X-rays scattered by a crystal add as arrows: each atomic layer contributes one, its length set by how strongly the layer scatters and its direction by the phase of the wave. Join the arrows head to tail, and the straight distance from start to end is the total amplitude, $|F|$.

Here the crystal is a superlattice whose repeating period holds 15 monolayers of AlAs followed by 15 of GaAs. In this model each wave scatters only once. The arrows have fixed lengths, roughly typical of the materials: 32 electrons for an AlAs monolayer and 46 for GaAs.

**Setting the turn**

The satellite $n=-2$ is the second weak peak below a main reflection, the one called 004. At this satellite, the phase advances by 58 full turns over the 30 monolayers of a period. Each monolayer therefore advances it by

$$\frac{58\times360^\circ}{30}=696^\circ=2\times360^\circ-24^\circ .$$

Whole turns leave no trace in a drawing, so each arrow points 24° clockwise of the one before. Fifteen such turns make 360°, and each material closes its own polygon.

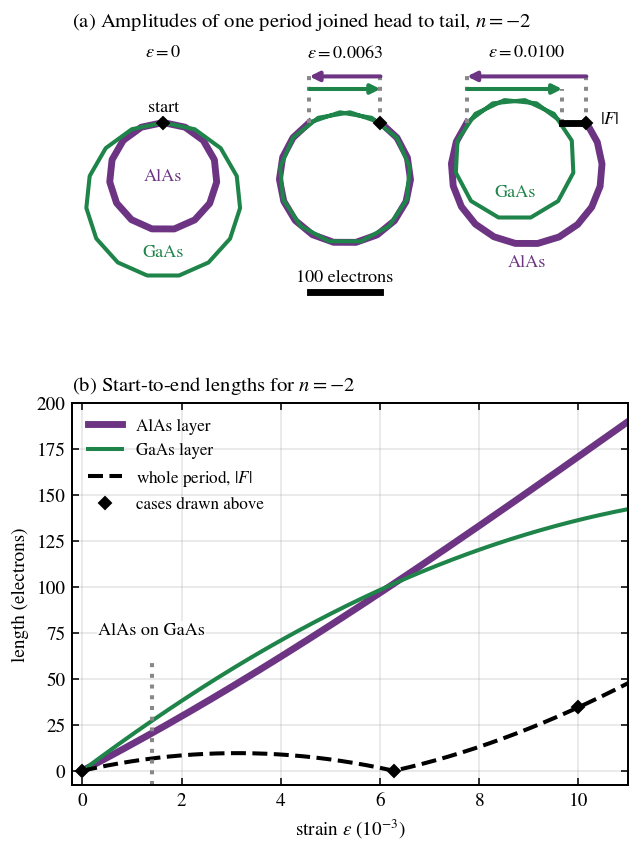

That is the left drawing in (a). GaAs makes the larger loop because its arrows are longer, but both loops return to the start. The satellite is absent, however different the two materials are.

**Turning the strain knob**

Now stretch the AlAs spacing by a fraction $\varepsilon$ and shrink the GaAs spacing by the same fraction, keeping the period fixed. The strain acts on the full 696°, not on the 24° left over. At $\varepsilon=0.01$ the step changes by about 7°: AlAs arrows now turn by only 17°, GaAs arrows by 31°. A one per cent change in spacing has altered the visible turn by nearly a third.

Two things follow, both visible in the right drawing.

- **The loops no longer close.** AlAs stops short of a full circle, while GaAs runs past one by the same angle. The direction carries on smoothly from one material to the next, so the GaAs path leads back the opposite way. The purple and green arrows above the drawing show these two opposing journeys.
- **The loops change size.** Gentler turns make a wider circle, sharper turns a tighter one. AlAs has grown and GaAs has shrunk, enough to reverse their order.

If $R$ is the radius of a loop and $2\beta$ the angle by which it misses closure, its start-to-end length is $2R\sin\beta$. Both materials share the same $\beta$, so

$$|F|=2\,|R_{\mathrm{AlAs}}-R_{\mathrm{GaAs}}|\,\sin\beta .$$

The satellite needs loops that are open *and* unequal. On the left they are unequal but closed; in the middle they are open but equal. Both give zero.

**Predicting the second zero**

A loop's radius is roughly its arrow length divided by its turn per step. Equal radii then require

$$\frac{32}{24-696\,\varepsilon}=\frac{46}{24+696\,\varepsilon},$$

which gives $\varepsilon=336/54288\approx0.0062$. Compare this with the place where the coloured curves cross in (b). The small difference arises because the loops are polygons, not true circles.

The same reasoning explains the curves' shapes. Near zero strain the radii have hardly changed, so green rises faster, in the ratio 46 to 32. Further right, the shrinking GaAs loop bends the green curve over, while the growing AlAs loop steepens the purple one. The dashed curve is the gap between them. To check it, measure the short black bar in the right drawing against the 100-electron scale, then look for that length at the last diamond in (b).

**What the other settings do**

Arrow lengths decide where the zero falls. If both materials scattered equally, the loops would start the same size and separate at once, leaving no second zero at a small positive strain. The satellite order sets the initial turn: for $n=-1$ it is 12°, so fifteen arrows trace only half a circle, and each layer has a large amplitude even without strain.

The dotted line in (b) marks the strain for AlAs and GaAs grown on a GaAs crystal; the larger values explore the model beyond that case. Start where this line meets the dashed curve and move horizontally to the right. You will meet the dashed curve twice more: one amplitude, three possible strains.